\section*{Unequal units in the series rate law for glass etching}

A glass surface that is etched by alternate fluorination and removal of silicon units recedes at a velocity fixed by the durations of the two steps. The series rate law for this velocity assumes that all units are removed with the same frequency. We drop that assumption, derive the leading correction, and evaluate it for a model borophosphosilicate glass in which dopant neighbours accelerate removal. At each prompt, write down your answer before reading on.

\subsection*{1. The law and its premises}

Each surface site is either hydroxylated (SiOH) or fluorinated (SiF). A frequency means a probability per unit time, so a step of frequency $f$ has a mean waiting time $1/f$. The premises are these.
\begin{enumerate}
\item The surface carries a constant number $N$ of sites per unit projected area, and the sites react independently.
\item An SiOH site becomes an SiF site irreversibly, with frequency $f_1$.
\item Removal of an SiF unit takes away a volume $\Omega$ of glass and exposes one new SiOH site.
\item The temperature and the composition of the solution at the surface are constant, and so are the frequencies.
\item All SiF units are removed with the same frequency $f_2$.
\end{enumerate}
Let $\theta$ be the fraction of sites that are fluorinated. Fluorination raises it and removal lowers it:
\begin{equation}
\frac{d\theta}{dt}=f_1(1-\theta)-f_2\theta .
\label{eq:balance}
\end{equation}
In the steady state $\theta=f_1/(f_1+f_2)$. The number of removals per site and unit time is $J=f_2\theta$. The etch velocity, counted positive into the glass, is the volume removed per unit area and time, $v=N\Omega J$. Hence
\begin{equation}
v=N\Omega\,\frac{f_1f_2}{f_1+f_2}=\frac{N\Omega}{1/f_1+1/f_2}.
\label{eq:series}
\end{equation}
The surface advances by the length $N\Omega$ in one mean cycle time, which is the sum of the two waiting times.

\begin{quote}
\textbf{Predict.} You may raise either $f_1$ or $f_2$ by the same small percentage. Which choice gains more velocity, and how does the coverage $\theta$ tell you?
\end{quote}

Logarithmic differentiation of Eq.~\eqref{eq:series} gives
\begin{equation}
\frac{\partial\ln v}{\partial\ln f_2}=\frac{f_1}{f_1+f_2}=\theta,
\qquad
\frac{\partial\ln v}{\partial\ln f_1}=1-\theta .
\label{eq:control}
\end{equation}
The two sensitivities add to one, and the slower step has the larger of them. In this sense the slower step controls: removal controls when $\theta>1/2$, and fluorination controls when $\theta<1/2$.

\subsection*{2. Where equal removal frequencies enter}

Keep premises 1 to 4 and replace premise 5. The units now fall into a finite number of classes, labelled $n$. Class $n$ makes up a fraction $p_n>0$ of the units in the bulk and is removed with frequency $k_n>0$. A unit keeps its class until it is removed. Each newly exposed unit belongs to class $n$ with probability $p_n$, independently of the units removed before it. The quantities $f_1$ and $\Omega$ are common to all classes.

Angle brackets denote bulk averages, $\langle g\rangle=\sum_n p_n g_n$. Let $a_n$ and $b_n$ be the fractions of all surface sites that belong to class $n$ and are hydroxylated or fluorinated, respectively. Then $\theta=\sum_n b_n$ and $1-\theta=\sum_n a_n$.

\begin{quote}
\textbf{Predict.} Write the balance for $a_n$. Is its source the removal of class $n$ units, or the removal of units of all classes?
\end{quote}

Any removal exposes a fresh unit, and a fraction $p_n$ of the fresh units is of class $n$. The source is therefore $p_n$ times the total removal rate:
\begin{equation}
\frac{da_n}{dt}=p_nJ-f_1a_n,
\qquad
\frac{db_n}{dt}=f_1a_n-k_nb_n,
\qquad
J=\sum_n k_nb_n .
\label{eq:classes}
\end{equation}
Summing the equations for $b_n$ gives
\begin{equation}
\frac{d\theta}{dt}=f_1(1-\theta)-f_{\mathrm{eff}}\,\theta,
\qquad
f_{\mathrm{eff}}=\frac{\sum_n k_nb_n}{\sum_n b_n}.
\label{eq:closure}
\end{equation}
This is where premise 5 entered. If all $k_n$ equal $f_2$, then $f_{\mathrm{eff}}=f_2$ whatever the $b_n$ may be, and Eq.~\eqref{eq:closure} closes to become Eq.~\eqref{eq:balance}. If the $k_n$ differ, $f_{\mathrm{eff}}$ depends on how the fluorinated sites are shared among the classes, and that sharing has to be calculated.

A correction needs a reference. Ours is the uniform glass with the same mean removal frequency $\bar k=\langle k\rangle$. Its velocity and coverage are
\begin{equation}
v_0=\frac{N\Omega}{1/f_1+1/\bar k},
\qquad
\theta_0=\frac{f_1}{f_1+\bar k}.
\label{eq:reference}
\end{equation}
The mixed glass would etch at $v_0$ if its fluorinated sites had the bulk proportions, $b_n=p_n\theta$.

\subsection*{3. The steady surface}

\begin{quote}
\textbf{Predict.} Do the fluorinated sites have the bulk proportions in the steady state? If not, which classes are over-represented?
\end{quote}

Set the time derivatives in Eq.~\eqref{eq:classes} to zero. The first equation gives $a_n$, and the second then gives $b_n$:
\begin{equation}
a_n=\frac{p_nJ}{f_1},
\qquad
b_n=\frac{p_nJ}{k_n}.
\label{eq:populations}
\end{equation}
The hydroxylated sites have the bulk proportions, because they all wait for the same mean time. The fluorinated sites are weighted by their lifetimes $1/k_n$, so slow units are over-represented among them.

The condition $\sum_n(a_n+b_n)=1$ now reads $J\,(1/f_1+\langle 1/k\rangle)=1$. It fixes $J$, and with it
\begin{equation}
v=\frac{N\Omega}{1/f_1+\langle 1/k\rangle},
\qquad
f_{\mathrm{eff}}=\frac{1}{\langle 1/k\rangle}.
\label{eq:full}
\end{equation}
The series form survives, with the harmonic mean of the removal frequencies in place of $f_2$. The coverage is $\theta=f_1/(f_1+f_{\mathrm{eff}})$. By Eq.~\eqref{eq:control}, it is also the sensitivity of $v$ to a common fractional increase of all the $k_n$.

\subsection*{4. The first correction}

Measure each frequency by its relative departure from the mean:
\begin{equation}
k_n=\bar k\,(1+\delta_n),
\qquad
\langle\delta\rangle=0,
\qquad
\sigma^2=\langle\delta^2\rangle .
\label{eq:delta}
\end{equation}
Here $\sigma$ is the relative standard deviation of the removal frequency. Each $\delta_n$ exceeds $-1$ because $k_n$ is positive.

\begin{quote}
\textbf{Predict.} At fixed $\bar k$, does a spread of frequencies raise or lower the velocity? Is the change of first or of second order in $\sigma$?
\end{quote}

Define the relative excess of the mean removal time as $D=\bar k\langle 1/k\rangle-1$. Dividing Eq.~\eqref{eq:full} by Eq.~\eqref{eq:reference} gives
\begin{equation}
\frac{v}{v_0}
=\frac{1/f_1+1/\bar k}{1/f_1+(1+D)/\bar k}
=\frac{1}{1+\theta_0D}.
\label{eq:ratio}
\end{equation}
To find $D$, average the identity $1/(1+\delta)=1-\delta+\delta^2/(1+\delta)$. The linear term drops out, leaving
\begin{equation}
D=\left\langle\frac{\delta^2}{1+\delta}\right\rangle=\sigma^2-R,
\qquad
R=\left\langle\frac{\delta^3}{1+\delta}\right\rangle .
\label{eq:D}
\end{equation}
No term in the first average is negative. Thus $D>0$ unless all the frequencies are equal, and a spread at fixed mean lowers the velocity. The time lost on slow units exceeds the time saved on fast ones.

Inserting Eq.~\eqref{eq:D} into Eq.~\eqref{eq:ratio} and rearranging, without any truncation, gives
\begin{equation}
\frac{v}{v_0}=1-\theta_0\sigma^2+\theta_0R+\frac{(\theta_0D)^2}{1+\theta_0D}.
\label{eq:remainder}
\end{equation}
Now shrink all the $\delta_n$ by a common factor at fixed $p_n$. The term in $R$ vanishes at least as fast as $\sigma^3$, and the last term vanishes as $\sigma^4$. The first correction is therefore of second order:
\begin{equation}
v=N\Omega\,\frac{f_1\bar k}{f_1+\bar k}
\left[1-\frac{f_1}{f_1+\bar k}\,\sigma^2+O(\sigma^3)\right].
\label{eq:first}
\end{equation}
It is the product of the relative variance of the removal frequency and the sensitivity of the uniform glass to removal. At fixed $\sigma$ it tends to zero as $f_1/\bar k\to0$, and its magnitude tends to $\sigma^2$ as $f_1/\bar k\to\infty$.

\subsection*{5. A model borophosphosilicate glass}

We adopt the following model. Each silicon unit has four oxygen-bridged neighbours. Each neighbour is a dopant, boron or phosphorus, with probability $x$, independently of the others, and the two dopants are treated alike. Every dopant neighbour multiplies the removal frequency by the same factor $r>1$. The dopant oxide leaves together with the silicon units and takes no time of its own, so $\Omega$ is the volume of glass per silicon atom.

The class $n$ is the number of dopant neighbours, and
\begin{equation}
p_n=\binom{4}{n}x^n(1-x)^{4-n},
\qquad
k_n=k_0r^n,
\qquad n=0,\dots,4 .
\label{eq:model}
\end{equation}

\begin{quote}
\textbf{Predict.} You need the averages of $k$, $k^2$ and $1/k$. Which single sum supplies all three?
\end{quote}

The binomial theorem gives $\langle w^n\rangle=(1-x+xw)^4$ for any positive $w$. Taking $w=r$ and $w=1/r$ yields
\begin{equation}
\bar k=k_0(1-x+xr)^4,
\qquad
\left\langle\frac1k\right\rangle=\frac{(1-x+x/r)^4}{k_0}.
\label{eq:means}
\end{equation}
Taking $w=r^2$ yields $\langle k^2\rangle$, and $\sigma^2=\langle k^2\rangle/\bar k^2-1$. Since $1-x+xr^2$ exceeds $(1-x+xr)^2$ by $x(1-x)(r-1)^2$,
\begin{equation}
\sigma^2=\left[1+\frac{x(1-x)(r-1)^2}{(1-x+xr)^2}\right]^4-1 .
\label{eq:sigma}
\end{equation}
Multiplying the two means in Eq.~\eqref{eq:means} gives
\begin{equation}
D=\left[1+\frac{x(1-x)(r-1)^2}{r}\right]^4-1 .
\label{eq:Dmodel}
\end{equation}
These two expressions differ in one denominator. The factorisation $1-x+xr-\sqrt r=(\sqrt r-1)\,[x\sqrt r-(1-x)]$ shows that $\sigma^2>D$ when $1<\sqrt r<(1-x)/x$. In that range $R$ is positive, both remainder terms in Eq.~\eqref{eq:remainder} are positive, and the first correction overstates the loss of velocity.

\subsection*{6. The size of the correction}

Take the assumed parameters $N$ = 5 nm$^{-2}$, $\Omega$ = 0.05 nm$^3$, $f_1$ = 20 s$^{-1}$, $k_0$ = 5 s$^{-1}$, $x$ = 0.2 and $r$ = 1.5. All the numbers below belong to this model. One cycle advances the surface by $N\Omega$ = 0.250 nm. With no acceleration ($r=1$), Eq.~\eqref{eq:series} gives a velocity of 1 nm/s.

With acceleration, the mean removal frequency is $\bar k$ = 7.32 s$^{-1}$. The uniform reference glass has $v_0$ = 1.34 nm/s and $\theta_0$ = 0.732. Equation~\eqref{eq:sigma} gives $\sigma^2$ = 0.139.

\begin{quote}
\textbf{Predict.} Estimate the percentage by which $v$ falls below $v_0$. Will the unexpanded result lie above or below your estimate of the velocity?
\end{quote}

The first correction lowers the velocity by $\theta_0\sigma^2$ = 10.2\%, to 1.20 nm/s. The parameters satisfy $1<\sqrt r<(1-x)/x$, so the unexpanded velocity lies above this estimate. Equation~\eqref{eq:Dmodel} gives $D$ = 0.111, and Eq.~\eqref{eq:ratio} gives $v$ = 1.24 nm/s, which is 7.52\% below $v_0$. The two remainder terms in Eq.~\eqref{eq:remainder} account for the difference: they restore 2.04\% and 0.611\% of $v_0$, respectively.

Measured against the glass without acceleration, the uniform law predicts a gain in velocity of 34.0\%, whereas the mixed glass gains 23.9\%.

The shortfall comes from the surface populations of Eq.~\eqref{eq:populations}. Weighting $p_n$ by $r^{-n}$ and normalising gives another binomial distribution, in which $x$ is replaced by
\begin{equation}
x_s=\frac{x}{x+r(1-x)}.
\label{eq:xs}
\end{equation}
Here $x_s$ = 0.143. Units with no dopant neighbour make up 41.0\% of the bulk units but 54.0\% of the fluorinated sites.

The table repeats the calculation for further assumed values of $r$, with the other parameters unchanged. Its last two columns give the loss of velocity from the first correction and from the unexpanded result.

\begin{center}
\begin{tabular}{cccccc}
\hline
$r$ & $\theta_0$ & $\sigma^2$ & $D$ & $\theta_0\sigma^2$ (\%) & $1-v/v_0$ (\%) \\
\hline
1.1 & 0.787 & 0.0062 & 0.0058 & 0.485 & 0.457 \\
1.5 & 0.732 & 0.139 & 0.111 & 10.2 & 7.52 \\
2 & 0.659 & 0.524 & 0.360 & 34.5 & 19.2 \\
4 & 0.379 & 4.96 & 2.42 & 188 & 47.9 \\
\hline
\end{tabular}
\end{center}

In the first row the two losses differ by less than a tenth of either. In the last row $\theta_0\sigma^2$ exceeds one, so the truncated formula would give a negative velocity. Equation~\eqref{eq:full}, whose derivation placed no limit on the spread, must then be used.

The plot below shows the uniform velocity $v_0$, the first-corrected velocity $v_0(1-\theta_0\sigma^2)$ and the unexpanded velocity $v$ against $r$, with $x$ = 0.2, $f_1$ = 20 s$^{-1}$, $k_0$ = 5 s$^{-1}$ and $N\Omega$ = 0.250 nm held fixed. All three start from 1 nm/s at $r=1$, and $v$ rises steadily but falls ever further behind $v_0$. The truncated formula follows $v$ closely while the spread is small, then passes through a maximum and turns negative just before $r=3$.

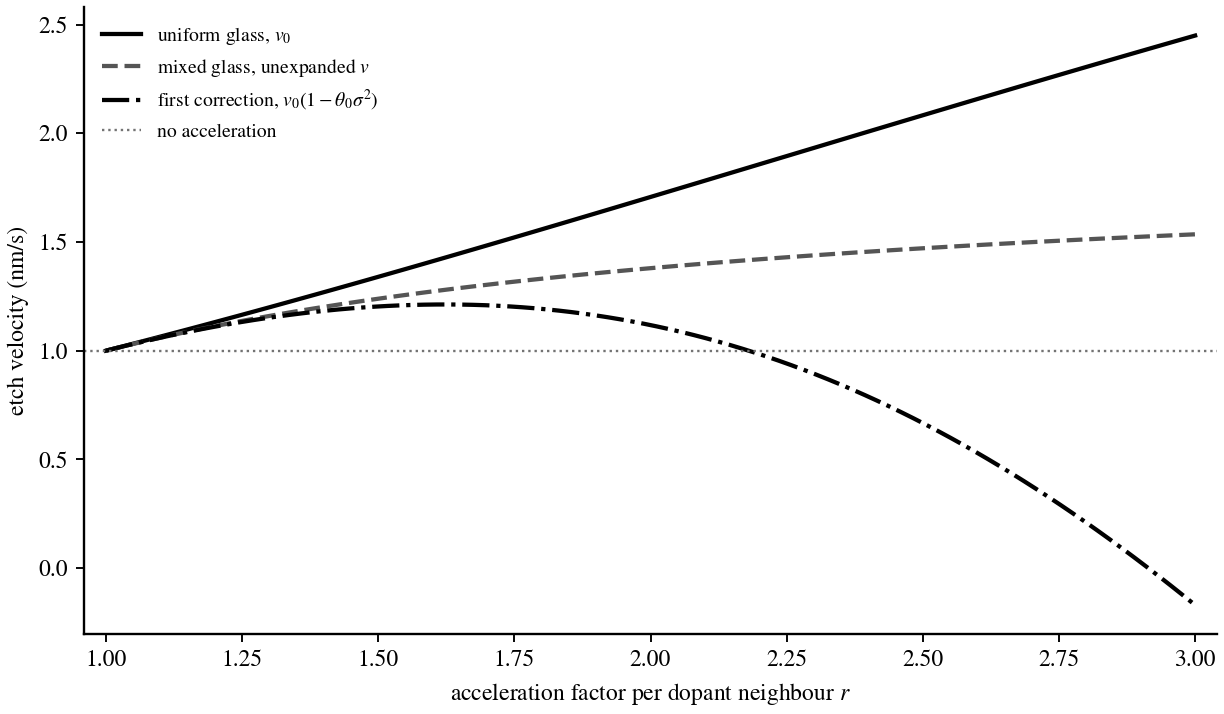

\subsection*{7. Strong acceleration}

\begin{quote}
\textbf{Predict.} Let $r$ grow without bound at fixed $x$, $k_0$ and $f_1$. Does fluorination become the controlling step?
\end{quote}

The uniform law says that it does. The mean $\bar k$ diverges, $\theta_0$ tends to zero, and $v_0$ tends to $N\Omega f_1$ = 5 nm/s. In the mixed glass, however, a fraction $(1-x)^4$ of the units has no dopant neighbour, and each of these still waits a mean time $1/k_0$. By Eq.~\eqref{eq:means}, $\langle 1/k\rangle$ decreases towards $(1-x)^4/k_0$, so that
\begin{equation}
v\to\frac{N\Omega}{1/f_1+(1-x)^4/k_0},
\qquad
\theta\to\frac{(1-x)^4f_1}{(1-x)^4f_1+k_0}.
\label{eq:limit}
\end{equation}
The coverage approaches its limit from above. Removal therefore remains the controlling step at every $r$ if $(1-x)^4f_1>k_0$. The assumed parameters meet this condition: the limiting coverage is 0.621 and the limiting velocity is 1.90 nm/s. Under premises 1 to 4, with classes that are fixed and independently drawn, the controlling step is found by comparing $1/f_1$ with the mean removal time $\langle 1/k\rangle$.